# Why do the two bar paths of a lossless lattice filter have opposite dispersion?

I am modelling a programmable silicon nitride delay-line filter for microwave signals around 10 GHz. Two waveguides pass through $N+1$ tunable couplers. In each of the $N$ stages between couplers, guide 1 has an extra delay $T$ and a phase shifter. The bar paths run from input 1 to output 1 and from input 2 to output 2. My data are:

- $N=2$ and $T$ = 20 ps.
- The power cross-coupling ratios are $\kappa_0=\kappa_2$ = 0.2 and $\kappa_1$ = 0.36.
- At the optical carrier, each long arm lags its short arm by $\phi_k=\pi$.
- The model guides carry one mode, without loss or reflection, and have an assumed constant group index $n_g$ = 2.0. Coupler and shifter settings are independent of frequency.
- The signal is a single sideband at $f$ = 8 to 12 GHz above the carrier. Both reach a square-law photodiode with a flat response.

**(a)** How are the bar paths related for arbitrary $N$ and arbitrary settings?

**(b)** What are the extra length per stage, the bar transmissions and group delays across the band, and the dispersions at 10 GHz?

**(c)** What delay and microwave loss result if the light takes bar path 1 and then bar path 2 of an identical copy?

## Answer

Let fields vary as $e^{i\omega t}$, let $\Omega=2\pi f$ be the offset from the carrier, and put $u=\Omega T$ and $z=e^{-iu}$. A response $H$ has group delay $\tau=-d\arg H/d\Omega$, and dispersion means $d\tau/df$. The propagation factor along the short arms is divided out, so delays are counted from that route.

### (a) The relation from unitarity

With $b_k=\sqrt{1-\kappa_k}$ and $s_k=\sqrt{\kappa_k}$, the couplers and delay stages are

$$C_k=\begin{pmatrix}b_k&-is_k\\-is_k&b_k\end{pmatrix},\qquad D_k=\begin{pmatrix}e^{-i\phi_k}z&0\\0&1\end{pmatrix}.$$

The filter matrix is $M=C_ND_N\cdots C_1D_1C_0$. Each factor is unitary at real frequency, so $M^{-1}=M^\dagger$. Since $\det C_k=1$,

$$\det M=e^{-i\phi}z^N,\qquad \phi=\sum_{k=1}^N\phi_k .$$

The upper left element of $M^{-1}$ is $M_{22}/\det M$, and that of $M^\dagger$ is $M_{11}^*$. Equating them gives

$$M_{22}=e^{-i\phi}e^{-iN\Omega T}M_{11}^*. \tag{1}$$

The two bar paths therefore have the same power transmission, $P=|M_{11}|^2=|M_{22}|^2$. Where $P\neq0$, their phases are defined and obey

$$\arg M_{11}+\arg M_{22}=-\phi-N\Omega T\pmod{2\pi}.$$

Differentiating once and then again gives, for their delays $\tau_1$ and $\tau_2$,

$$\boxed{\tau_1+\tau_2=NT,\qquad \frac{d\tau_2}{df}=-\frac{d\tau_1}{df}.} \tag{2}$$

The settings $\kappa_k$ and $\phi_k$ have dropped out, so (2) survives reprogramming.

### (b) The two-stage filter

The extra length per stage is

$\Delta L=cT/n_g$ = (0.2998 mm/ps)(20 ps)/2.0 = **3.00 mm**.

For $N=2$ and $\phi_k=\pi$, multiplying the five matrices gives

$$M_{11}=b_0b_1b_2\,z^2+s_1(b_0s_2+s_0b_2)\,z-s_0b_1s_2 .$$

Insert the coupling ratios, factorise, and obtain $M_{22}$ from (1):

$$M_{11}=\tfrac{4}{25}(1+z)(4z-1),\qquad M_{22}=\tfrac{4}{25}(1+z)(4-z).$$

With $Q=17-8\cos u$, the transmission is

$$P=\left(\tfrac{4}{25}\right)^2(2+2\cos u)\,Q .$$

Its first zero above the carrier lies at $f=1/(2T)$ = 25 GHz, so (2) holds throughout the signal band.

The delays of factors add. Because $dz/d\Omega=-iTz$, a factor $p+qz$ with real $p$ and $q$ contributes

$$T\,\mathrm{Re}\,\frac{qz}{p+qz}=\frac T2\left[1+\frac{q^2-p^2}{p^2+q^2+2pq\cos u}\right].$$

The factor $1+z$ thus contributes $T/2$. Adding the other factor of each path gives, with the upper sign for path 1,

$$\tau_{1,2}=T\left(1\pm\frac{15}{2Q}\right),\qquad \frac{d\tau_{1,2}}{df}=\mp\frac{120\pi T^2\sin u}{Q^2}.$$

At band centre, $u=2\pi$(10 GHz)(20 ps) = 1.257 rad and $Q$ = 14.53. The dispersions are **−0.680 ps/GHz** for path 1 and **+0.680 ps/GHz** for path 2. Across the band:

| $f$ (GHz) | $P$ | $\tau_1$ (ps) | $\tau_2$ (ps) | $\tau_1+\tau_2$ (ps) |
|---|---|---|---|---|
| 8 | 0.9997 | 31.80 | 8.20 | 40.00 |
| 10 | 0.9737 | 30.32 | 9.68 | 40.00 |
| 12 | 0.8977 | 29.09 | 10.91 | 40.00 |

From the lower to the upper band edge, $\tau_1$ falls by 2.71 ps and $\tau_2$ rises by the same amount.

The offset $f$ runs in the plot from the carrier to just below the transmission zero at 25 GHz, with $T$ = 20 ps, $\kappa_0=\kappa_2$ = 0.2, $\kappa_1$ = 0.36 and $\phi_k=\pi$ held fixed and the edges of the signal band marked. The two bar delays are mirror images about $NT/2$: wherever $\tau_1$ falls, $\tau_2$ rises with the opposite slope. Their sum stays at $NT$ = 40 ps, both inside and outside the signal band.

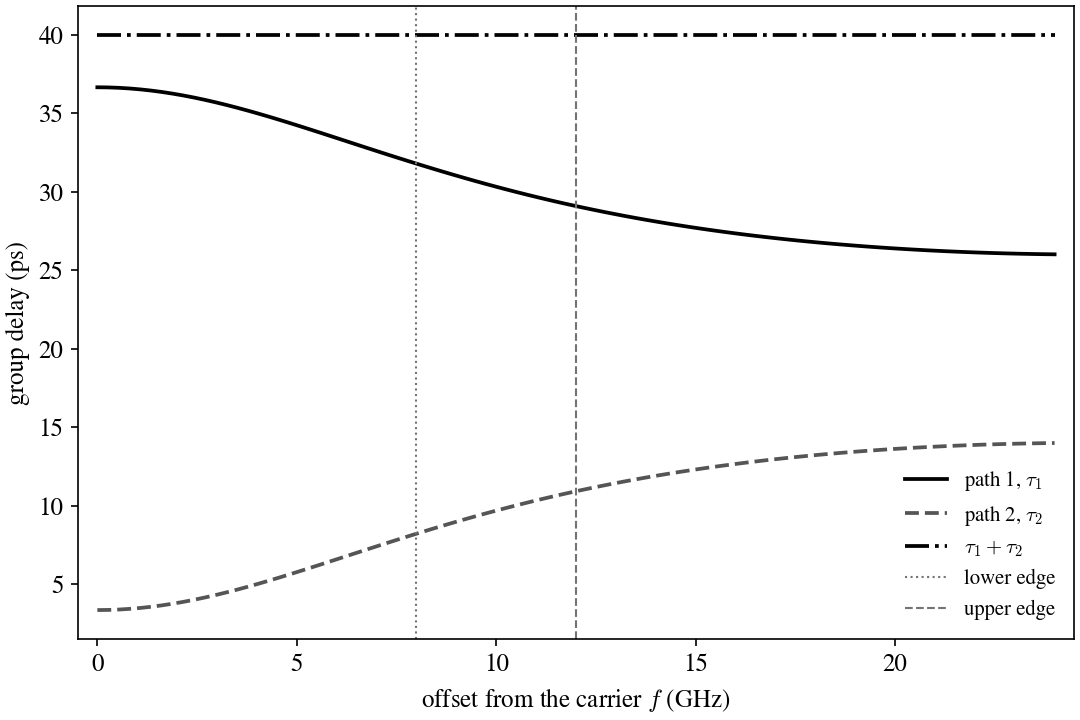

### (c) The cascade

Connect output 1 of the first filter to input 2 of the copy, and detect at its output 2. The unused inputs are dark and the unused outputs are absorbed. By (1),

$$H_c=M_{22}M_{11}=e^{-i\phi}e^{-iN\Omega T}P(f). \tag{3}$$

Since $P$ is real and non-negative, the phase is linear in frequency. The cascade has the constant delay $NT$ = **40 ps**, zero dispersion, and optical power transmission $P^2$.

To find the microwave response, take real carrier and sideband amplitudes $E_0$ and $E_1$. Behind an optical response $H$, the photocurrent is proportional to

$$\left|E_0H(0)+E_1H(f)e^{i\Omega t}\right|^2=\text{constant}+2E_0E_1\,\mathrm{Re}\!\left[H^*(0)H(f)e^{i\Omega t}\right].$$

Relative to a link without the filter, the microwave response is therefore $G=H^*(0)H(f)$. The factor $H^*(0)$ is a nonzero constant, so the microwave group delay equals the optical group delay at the sideband.

The electrical power in a fixed load scales as $|G|^2$. With $P(0)$ = 0.9216, either bar path alone has a microwave loss at 10 GHz of

$-10\log_{10}[P(0)P(f)]$ = 0.47 dB.

The cascade replaces $P$ by $P^2$, which doubles the loss in decibels to **0.94 dB**.

Finally, restore a propagation factor $e^{-i\Phi(\Omega)}$ common to both guides of each filter. It adds $d\Phi/d\Omega$ to each bar delay, and the cascade delay becomes $NT+2\,d\Phi/d\Omega$. The cascade thus cancels the dispersion produced by interference in the lattice, while any dispersion in the common factor is doubled.